# The Jacobi–Maupertuis metric and its curvature: limits and scaling

## 1. Orbits as geodesics

Consider classical motion in a smooth, time-independent potential $V(\mathbf q)$. The coordinates are Cartesian and mass-weighted, so that the kinetic energy is $\tfrac12|\dot{\mathbf q}|^2$. At total energy $E$ the kinetic energy is a function of position, $T=E-V$. The allowed region is $T>0$, and its boundary $T=0$ is called the turning line. With $ds^2=d\mathbf q\cdot d\mathbf q$, the Jacobi–Maupertuis metric on the allowed region is

$$ds_J^2=2(E-V)\,ds^2. \tag{1}$$

A curve $\mathbf q(\tau)$ has the length $\int\sqrt{2T}\,|\mathbf q'|\,d\tau$, where the prime denotes $d/d\tau$. This length is stationary at fixed end points when

$$\frac{d}{d\tau}\left(\sqrt{2T}\,\frac{\mathbf q'}{|\mathbf q'|}\right)=-\frac{|\mathbf q'|}{\sqrt{2T}}\,\nabla V .$$

The length does not depend on the parametrization, so we may choose the parameter $t$ for which $|\dot{\mathbf q}|=\sqrt{2T}$. The equation then becomes $\ddot{\mathbf q}=-\nabla V$. Conversely, a solution of Newton's equation with energy $E$ has this speed and satisfies the geodesic equation. Orbits of energy $E$ are therefore the geodesics of (1), and length and time are related by $ds_J=2(E-V)\,dt$.

In two dimensions a metric $e^{2\phi}(dq_1^2+dq_2^2)$ has the Gaussian curvature $K=-e^{-2\phi}\nabla^2\phi$, with the convention that a sphere has $K>0$. Here $\phi=\tfrac12\ln[2(E-V)]$, and

$$\nabla^2\ln T=-\frac{\nabla^2V}{T}-\frac{|\nabla V|^2}{T^2}.$$

Hence

$$K=\frac{(E-V)\,\nabla^2V+|\nabla V|^2}{4(E-V)^3}. \tag{2}$$

The curvature governs neighbouring orbits of the same energy through Jacobi's equation, $d^2\eta/ds_J^2+K\eta=0$, where $\eta$ is their infinitesimal normal separation measured with (1).

## 2. Dimensions and general limits

A mass-weighted coordinate has the dimension of a length times the square root of a mass. Thus $s_J$ is an action, $K$ is an inverse squared action, and the radius of curvature $|K|^{-1/2}$ is an action. We shall quote the pure number $K\hbar^2$, with $\hbar$ serving as a unit.

Multiply all masses by $\nu$, all lengths of the potential by $\ell$, and both $V$ and $E$ by $\lambda$. At corresponding points

$$s_J\to\ell\sqrt{\nu\lambda}\;s_J,\qquad K\to\frac{K}{\nu\lambda\ell^2}. \tag{3}$$

These three changes give pure power laws. A crossover must therefore involve a ratio: of energies, of lengths or of masses.

### The two terms of the curvature

At a point where neither $\nabla V$ nor $\nabla^2V$ vanishes, define the energy $T_*=|\nabla V|^2/|\nabla^2V|$. Equation (2) can be written in two ways,

$$K=\frac{|\nabla V|^2}{4T^3}\left(1\pm\frac{T}{T_*}\right)=\frac{\nabla^2V}{4T^2}\left(1\pm\frac{T_*}{T}\right), \tag{4}$$

where the sign is that of $\nabla^2V$. For $T\ll T_*$ the curvature is positive and varies as $T^{-3}$. For $T\gg T_*$ it has the sign of the Laplacian and varies as $T^{-2}$. Negative curvature requires both $\nabla^2V<0$ and $T>T_*$. At a stationary point of $V$ the gradient term is absent, and $K=\nabla^2V/4T^2$ for every $E>V$.

Expanding (2) in $1/E$ at a fixed point gives the high-energy limit,

$$K=\frac{\nabla^2V}{4E^2}+\frac{2(V\nabla^2V)+|\nabla V|^2}{4E^3}+O(E^{-4}). \tag{5}$$

### The approach to a turning line

Let $V$ depend on a single Cartesian coordinate, with slope of magnitude $F\ne0$ and second derivative $V''$ at the turning line. Since $\tfrac12\,d(V'^2)/dV=V''$, the squared slope nearby is $F^2-2TV''+O(T^2)$. The curvature and the Jacobi distance $\sigma$ to the line, taken along the normal, are then

$$K=\frac{F^2}{4T^3}\left(1-\frac{V''T}{F^2}+\dots\right),$$

$$\sigma=\int_0^T\frac{\sqrt{2T}\,dT}{|V'|}=\frac{\sqrt{8T^3}}{3F}\left(1+\frac{3V''T}{5F^2}+\dots\right).$$

Combining them gives

$$K=\frac{2}{9\sigma^2}\left(1+\frac{V''T}{5F^2}+O(T^2)\right). \tag{6}$$

The leading term contains neither the force nor the masses. The turning line lies at a finite Jacobi distance, and the curvature diverges as the inverse square of that distance.

## 3. A potential without a length of its own

Take $V=-k/r$ in the plane, with $k>0$ and $r=|\mathbf q|$. Then $\nabla^2V=V''+V'/r=-k/r^3$ and $|\nabla V|^2=k^2/r^4$. The terms in $k^2$ cancel in the numerator of (2), leaving

$$K=-\frac{kE}{4(Er+k)^3}. \tag{7}$$

The energy supplies the crossover radius $k/|E|$ and the action $k/\sqrt{|E|}$. Well inside that radius,

$$K=-\frac{E}{4k^2}\left(1-\frac{3Er}{k}+\dots\right),$$

so the curvature stays finite as $r\to0$, although the potential diverges. For $E>0$ and $r\gg k/E$,

$$K=-\frac{k}{4E^2r^3}\left(1-\frac{3k}{Er}+\dots\right),$$

which is (5) for this potential. For $E<0$ the crossover radius is the turning line itself. The curvature is positive for bound motion, zero at $E=0$ and negative for $E>0$: it changes sign at the escape threshold.

## 4. A model of collinear hydrogen exchange

### Skewed coordinates

Three atoms lie on a line, with masses $m$, $M$, $m$ in that order and neighbour distances $r_1$ and $r_2$. We keep the ratio $\rho=m/M$ as a parameter; three hydrogen atoms have $\rho=1$. In the centre-of-mass frame the kinetic energy separates into the motion of the first atom relative to the centre of mass of the other two, and the vibration of that pair. The reduced masses are

$$\mu_R=\frac{m(1+\rho)}{1+2\rho},\qquad \mu=\frac{mM}{m+M},$$

and the mass-weighted coordinates are

$$q_1=\sqrt{\mu_R}\,(r_1+r_2\cos\theta),\qquad q_2=\sqrt\mu\;r_2,\qquad \cos\theta=\frac{\rho}{1+\rho}. \tag{8}$$

Because $\mu=\mu_R\sin^2\theta$, the $r_1$ and $r_2$ axes meet at the skew angle $\theta$ in the $\mathbf q$ plane. Equal masses give $\theta=\pi/3$. With $\partial_i=\partial/\partial r_i$, the chain rule yields

$$\begin{aligned}\nabla^2V&=\frac{\partial_1^2V-2\cos\theta\,\partial_1\partial_2V+\partial_2^2V}{\mu},\\ |\nabla V|^2&=\frac{(\partial_1V)^2-2\cos\theta\,\partial_1V\,\partial_2V+(\partial_2V)^2}{\mu}.\end{aligned} \tag{9}$$

### The surface and its scales

We assume a model surface of the London type with interactions between neighbours:

$$V=D+Q_1+Q_2-\sqrt{J_1^2-J_1J_2+J_2^2}, \tag{10}$$

$$Q_i=\frac D4\,(3x_i^2-2x_i),\qquad J_i=\frac D4\,(x_i^2-6x_i),\qquad x_i=e^{-\beta(r_i-r_0)}.$$

The discussion is confined to $x_i<6$, where $J_i<0$. The assumed parameters are the well depth $D$ = 4.5 eV and the range parameter $\beta$ = 2 Å⁻¹. The bond length $r_0$ shifts the origin of the coordinates and needs no value. For hydrogen we take $m=M$ = 1.008 amu. All numerical results below belong to this model.

Inserting (9) and (10) into (2) and setting $\varepsilon=E/D$ gives

$$K=\frac{\kappa(\varepsilon,x_1,x_2,\theta)}{\mathcal A^2},\qquad \mathcal A=\frac{\sqrt{\mu D}}{\beta}, \tag{11}$$

where $\kappa$ is dimensionless. For the hydrogen model $\mathcal A$ = 11.6 $\hbar$. In agreement with (3), doubling all masses halves $K$, and doubling $\beta$ multiplies it by four at fixed $x_i$. What remains to be studied is the dependence on $\varepsilon$, on position and on $\rho$.

## 5. The reactant valley

As $r_1\to\infty$, the surface (10) becomes the Morse potential $V=Dy^2$, with $x=x_2$ and $y=1-x$. Its small vibrations have the angular frequency $\omega_0=\beta\sqrt{2D/\mu}$, and $\hbar\omega_0$ = 0.546 eV. From (9),

$$\nabla^2V=\frac{2D\beta^2}{\mu}(1-y)(1-2y),\qquad |\nabla V|^2=\frac{4D^2\beta^2}{\mu}(1-y)^2y^2 .$$

Equation (2) then reduces to

$$K\mathcal A^2=\frac{(1-y)(y^2-2\varepsilon y+\varepsilon)}{2(\varepsilon-y^2)^3},\qquad y^2<\varepsilon . \tag{12}$$

The skew angle has dropped out. On the valley floor, $y=0$, the curvature is

$$K_0=\frac{\omega_0^2}{4E^2}.$$

The floor is a geodesic, namely the approach of the atom to a molecule that does not vibrate. By Jacobi's equation, neighbouring geodesics that leave one of its points meet it again after the length $\pi/\sqrt{K_0}=2\pi E/\omega_0$. Since $ds_J=2E\,dt$ on the floor, this takes the time $\pi/\omega_0$ = 3.78 × 10⁻¹⁵ s, half a vibrational period. The factor $E^{-2}$ in $K_0$ thus expresses a fixed refocusing time in a length that grows in proportion to $E$.

### Low energy

For $\varepsilon<1$ put $y=\sqrt\varepsilon\,z$, so that the turning lines are at $z=\pm1$. Equation (12) becomes

$$\frac{K}{K_0}=\frac{1+z^2-\sqrt\varepsilon\,z(3+z^2)+2\varepsilon z^2}{(1-z^2)^3}. \tag{13}$$

As $\varepsilon\to0$ this tends to $(1+z^2)/(1-z^2)^3$, the profile of a harmonic channel. The leading correction is of order $\sqrt\varepsilon$ and odd in $z$. It lowers the curvature on the stretched side, $z>0$, and raises it on the compressed side.

The two terms in the numerator of (2) are equal where $(\varepsilon-y^2)(1-2y)=2(1-y)y^2$, that is, where

$$1-3z^2-2\sqrt\varepsilon\,z\,(1-2z^2)=0 .$$

Expanding about the harmonic roots gives $z=\pm1/\sqrt3-\sqrt\varepsilon/9+O(\varepsilon)$. In the harmonic limit the crossover of (4) therefore lies at $V=E/3$. The Laplacian term is the larger one between these roots, and the gradient term takes over towards the turning lines, where (6) applies.

At $E$ = 0.6 eV, the turning lines of the model are at $r_2-r_0$ = −0.156 Å and 0.227 Å. The roots of the cubic place the crossovers at −0.100 Å and 0.107 Å.

### The dissociation threshold and high energy

The sign of (12) is that of $y^2-2\varepsilon y+\varepsilon$, whose discriminant is $4\varepsilon(\varepsilon-1)$. For $E<D$ there is no real root, and the curvature is positive across the whole allowed width of the valley. For $E>D$ one root lies in the range $y<1$, and $K$ is negative at bond lengths for which

$$x<x_0=1-\varepsilon+\sqrt{\varepsilon(\varepsilon-1)} . \tag{14}$$

The two limits of this boundary are

$$x_0=\sqrt{\varepsilon-1}-(\varepsilon-1)+\dots\quad(\varepsilon\to1^+),\qquad x_0=\frac12-\frac1{8\varepsilon}+\dots\quad(\varepsilon\to\infty).$$

Just above the threshold the negative region enters from infinite bond length, with its edge at $r_2-r_0\simeq-\ln(\varepsilon-1)/2\beta$. At high energy the edge approaches the inflection point of the Morse potential, $r_2-r_0=\ln2/\beta$ = 0.347 Å, as (5) requires. As for the potential $-k/r$, negative curvature first appears at the energy at which the bond can break.

## 6. The saddle

### Position and frequencies

Write $r_1=\bar r+d_a$ and $r_2=\bar r-d_a$, and now let $x=e^{-\beta(\bar r-r_0)}$. The radicand of (10) equals $\bar J^2+3\delta^2$, where $\bar J$ and $\delta$ are half the sum and half the difference of $J_1$ and $J_2$. Expansion in $d_a$ gives

$$V=D\left(1-\frac52x+\frac74x^2\right)+D\beta^2g(x)\,d_a^2+O(d_a^4). \tag{15}$$

With primes denoting derivatives with respect to $\beta\bar r$,

$$g=\frac1D\left(Q''+\frac{J''}{2}-\frac{3J'^2}{2|J|}\right)=\frac72x^2-\frac54x-\frac{3x(3-x)^2}{2(6-x)} .$$

The first term of (15) has its minimum at $x=5/7$. There each bond is stretched by $\ln(7/5)/\beta$ = 0.168 Å, and the energy is $V^\ddagger=\left[1-\tfrac74\left(\tfrac57\right)^2\right]D$ = 0.482 eV. Let $d_s$ be the displacement of $\bar r$ from this point. To second order,

$$V=V^\ddagger+k_sd_s^2-k_ad_a^2,\qquad k_s=\tfrac74\left(\tfrac57\right)^2D\beta^2,\qquad k_a=-g(5/7)\,D\beta^2 .$$

The value $k_a/D\beta^2$ = 0.1662 is positive, so the point is a saddle.

By (8), the kinetic energy is $m\dot d_s^2+m\dot d_a^2/(1+2\rho)$. The coordinates $v=\sqrt{2m}\,d_s$ and $u=\sqrt{2m/(1+2\rho)}\,d_a$ are therefore Cartesian and mass-weighted, and

$$V=V^\ddagger-\tfrac12\omega_a^2u^2+\tfrac12\omega_s^2v^2,\qquad \omega_s^2=\frac{k_s}{m},\qquad \omega_a^2=\frac{(1+2\rho)k_a}{m}. \tag{16}$$

For the hydrogen model $\hbar\omega_s$ = 0.258 eV and $\hbar\omega_a$ = 0.193 eV.

Let $\Delta=E-V^\ddagger>0$ be the excess energy. The gradient vanishes at the saddle, so the curvature there is

$$K^\ddagger=\frac{\omega_s^2-\omega_a^2}{4\Delta^2}. \tag{17}$$

This holds on the full surface for every $\Delta>0$, because (2) contains no derivative beyond the second. In the hydrogen model $\omega_s>\omega_a$, and the saddle of the potential is a point of positive Jacobi curvature.

### Scaling near the threshold

For the quadratic potential (16), the numerator of (2) is

$$\Delta(\omega_s^2-\omega_a^2)+\tfrac12(\omega_s^2+\omega_a^2)(\omega_a^2u^2+\omega_s^2v^2).$$

Introduce $p=\omega_a^2u^2/2\Delta$ and $w=\omega_s^2v^2/2\Delta$. The allowed region is $w<1+p$, and

$$K=\frac{\omega_s^2+\omega_a^2}{4\Delta^2}\,\frac{\chi+p+w}{(1+p-w)^3},\qquad \chi=\frac{\omega_s^2-\omega_a^2}{\omega_s^2+\omega_a^2}. \tag{18}$$

For hydrogen $\chi$ = 0.283. As $\Delta\to0$ at fixed $p$ and $w$, the displacements shrink as $\Delta^{1/2}$, so (18) is the limiting form on the full surface as well. At fixed $p$ and $w$, the curvature (18) is proportional to $\Delta^{-2}$.

On the line $v=0$, which crosses the barrier, the two limits of (18) are

$$K=\frac{\omega_s^2+\omega_a^2}{4\Delta^2}\left[\chi+(1-3\chi)p+\dots\right]\quad(p\ll1),$$

$$K=\frac{\omega_s^2+\omega_a^2}{\omega_a^4u^4}\left[1-\frac{3-\chi}{p}+\dots\right]\quad(p\gg1).$$

The leading term of the tail is independent of the energy. The crossover at $p=1$ corresponds to $d_a=\sqrt{\Delta/k_a}$, which is independent of the masses.

For $\chi>0$, equation (18) is positive throughout the allowed region. Nevertheless (16) gives $\ddot u=\omega_a^2u$. A displacement from the symmetric vibration $u=0$ along the growing solution is multiplied in each period by $\exp(2\pi\omega_a/\omega_s)$, which is 109 for hydrogen. Positive curvature therefore does not imply the stability of this orbit, which reaches the singular turning line twice per period.

### The leading anharmonic correction

Cubic terms of $V$ change $T$ and the numerator of (2) at relative order $\Delta^{1/2}$ for general $p$ and $w$. On $v=0$ this order is absent, because $V$ is even in $u$. The terms that contribute at the next order are $c_{21}u^2v+c_{40}u^4+c_{22}u^2v^2$, and on that line they give

$$T=\Delta+\tfrac12\omega_a^2u^2-c_{40}u^4+\dots,$$

$$\nabla^2V=\omega_s^2-\omega_a^2+(12c_{40}+2c_{22})u^2+\dots,$$

$$|\nabla V|^2=\omega_a^4u^2+(c_{21}^2-8\omega_a^2c_{40})u^4+\dots$$

At the crossover $p=1$ we have $u^2=2\Delta/\omega_a^2$, and substitution in (2) yields

$$K=\frac{\omega_s^2}{16\Delta^2}\left(1+\frac{\Delta}{\Delta_1}+O(\Delta^2)\right),\qquad \frac1{\Delta_1}=\frac{2\left[c_{21}^2+(2\omega_s^2+5\omega_a^2)c_{40}+2\omega_a^2c_{22}\right]}{\omega_s^2\omega_a^4}. \tag{19}$$

For equal masses, in units with $D=\beta=m=1$, the Taylor coefficients of (10) are $c_{21}$ = −2.27, $c_{40}$ = 3.17 and $c_{22}$ = 2.51. They give $\Delta_1$ = 23.6 meV, less than a tenth of the barrier height. The scaling form (18) thus describes the crossover point under the condition $\Delta\ll\Delta_1$, which is stricter than $\Delta\ll V^\ddagger$.

At $\Delta$ = 2 meV, for example, the crossover lies at $d_a$ = 0.0259 Å. The curvature of the full surface there is 1.087 times the value from (18), and the first-order factor in (19) is 1.085.

## 7. The mass ratio

A heavy central atom makes the coordinates nearly rectangular, and a light one closes the angle between the valleys. Expanding $\cos\theta=\rho/(1+\rho)$ gives

$$\theta=\frac\pi2-\rho+O(\rho^2)\quad(\rho\ll1),\qquad \theta=\sqrt{\frac2\rho}\left(1-\frac{5}{12\rho}+\dots\right)\quad(\rho\gg1).$$

The force constants $k_s$ and $k_a$ do not depend on the masses. Equations (16) and (17) therefore give

$$K^\ddagger=\frac{k_s-k_a}{4m\Delta^2}\left(1-\frac{\rho}{\rho_c}\right)=-\frac12\,\frac{k_a}{M\Delta^2}\left(1-\frac{\rho_c}{\rho}\right),\qquad \rho_c=\frac{k_s-k_a}{2k_a}. \tag{20}$$

The first form displays the limit of a heavy central atom and its correction: the curvature is positive and set by the end mass $m$. The second displays the limit of a light central atom: the curvature is negative and set by $M$. The sign changes at $\rho_c$ = 2.19, where the skew angle is 46.7°. The hydrogen model, with $\rho=1$, lies on the positive side.

For $\rho>\rho_c$ we have $\chi<0$, and (18) is negative inside the ellipse $p+w<|\chi|$, whose axes shrink as $\Delta^{1/2}$. A change of masses can thus reverse the sign of the curvature on an unchanged potential $V(r_1,r_2)$, by changing the weight of the mixed derivative in (9).

## 8. Valley and saddle compared

For equal masses define $\gamma=\sqrt{\omega_s^2-\omega_a^2}/\omega_0$, which is 0.314 in the model. The curvatures at the saddle and on the valley floor are in the ratio

$$\frac{K^\ddagger}{K_0}=\frac{\gamma^2E^2}{(E-V^\ddagger)^2}. \tag{21}$$

Near the threshold the ratio is $(\gamma V^\ddagger/\Delta)^2(1+2\Delta/V^\ddagger+\dots)$. At high energy it is $\gamma^2[1+2(V^\ddagger/E)+\dots]$, with $\gamma^2$ = 0.0986. Since $\gamma<1$, the two curvatures are equal at $E_\times=V^\ddagger/(1-\gamma)$ = 0.703 eV. The table gives values on both sides of this crossover.

| $E$ (eV) | $\Delta$ (eV) | $K_0\hbar^2$ | $K^\ddagger\hbar^2$ | $K^\ddagger/K_0$ |
|---|---|---|---|---|
| 0.5 | 0.0179 | 0.299 | 23.1 | 77.3 |
| 0.6 | 0.118 | 0.207 | 0.530 | 2.56 |
| 1.0 | 0.518 | 0.0746 | 0.0274 | 0.368 |
| 2.0 | 1.52 | 0.0187 | 0.00319 | 0.171 |

The radius of curvature is $2E/\omega_0$ on the valley floor and $2\Delta/\sqrt{\omega_s^2-\omega_a^2}$ at the saddle. It equals $\hbar$ at $E=\tfrac12\hbar\omega_0$ = 0.273 eV on the floor, and at $\Delta=\tfrac12\gamma\hbar\omega_0$ = 85.8 meV at the saddle. These two energies compare the geometry with an external unit of action, so they fall as $\nu^{-1/2}$ when all masses are multiplied by $\nu$. The crossovers $\Delta_1$ and $E_\times$, and the sign change at $E=D$, are fixed multiples of $D$ at given $\rho$, and by (11) they do not move when the overall mass or the range $1/\beta$ is changed.

The curvature $K\hbar^2$ of the hydrogen model is plotted against the excess energy $\Delta$, at the saddle and on the valley floor at the same total energy $E=V^\ddagger+\Delta$, with $V^\ddagger$ = 0.482 eV. The saddle value follows $\Delta^{-2}$ throughout, whereas the floor value levels off for $\Delta\ll V^\ddagger$. The two cross at $\Delta=E_\times-V^\ddagger$ = 0.221 eV, and at high energy $K^\ddagger$ approaches $\gamma^2K_0$ from above.

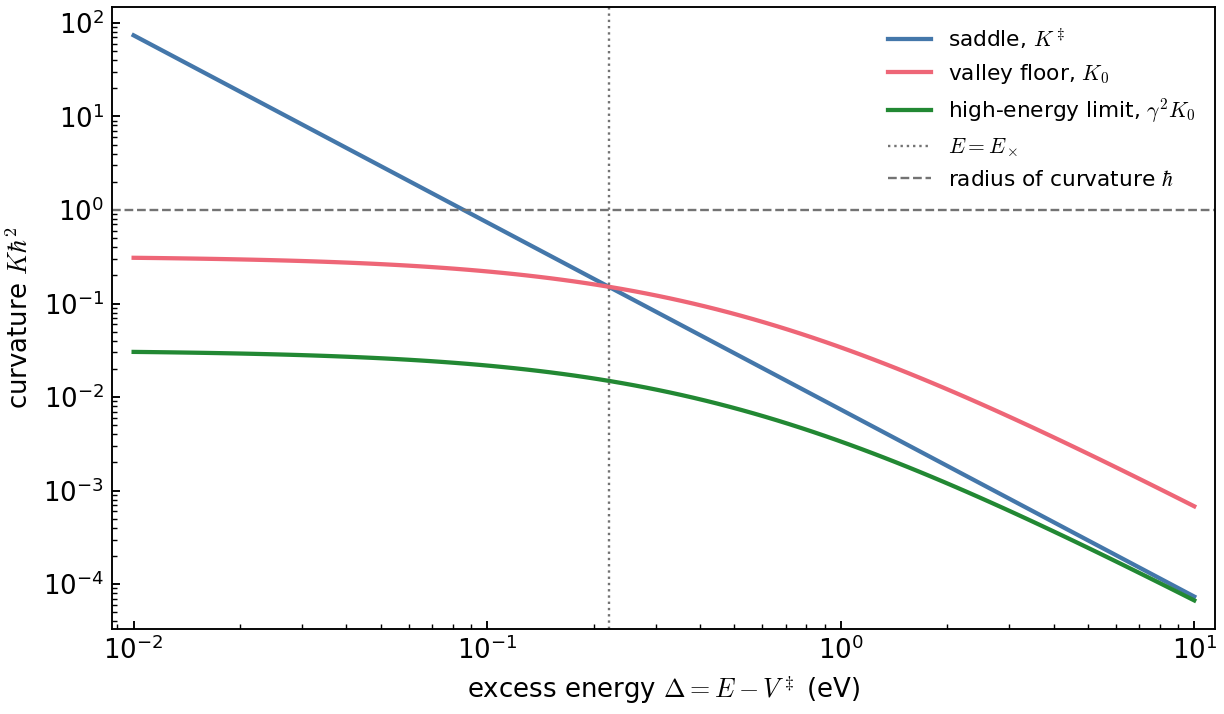

